# When damping matters for a driven bound electron

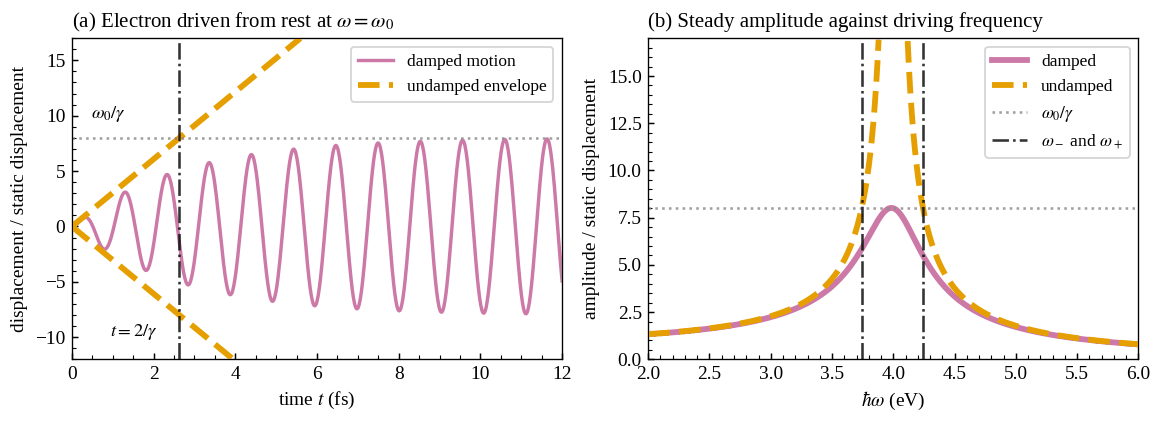

The model electron has a linear restoring force, resonance frequency $\omega_0$ ($\hbar\omega_0=4$ eV) and constant damping rate $\gamma$.

1. **Steady drive.** Restoring force and inertia oppose each other, leaving $|\omega_0^2-\omega^2|$; friction adds $\gamma\omega$ in quadrature. In units of the static displacement, the amplitude is
$$\frac{\omega_0^2}{\sqrt{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}}.$$

2. **Far from resonance.** Friction enters only through the square of $\gamma\omega/|\omega_0^2-\omega^2|$. Below 3 eV and above 5 eV it lowers the amplitude by less than 4%, so the curves in (b) nearly merge.

3. **At resonance.** Only friction limits the steady amplitude, to $\omega_0/\gamma$. Divide 4 eV by the height of the dotted line to obtain $\hbar\gamma$. The undamped curve meets this line where $|\omega_0^2-\omega^2|=\gamma\omega_0$, at $\omega_\mp$. There the pink curve has dropped to roughly $1/\sqrt2$ of its peak.

4. **From rest.** In (a), the undamped envelope grows as $\omega_0t/2$ and reaches the same height at $t=2/\gamma$. The damped envelope is approximately $(\omega_0/\gamma)(1-e^{-\gamma t/2})$, already about 10% below the straight line at $t=0.4/\gamma$. Compare that time with the spacing of the pink crests: on resonance, damping is negligible for only about half a cycle.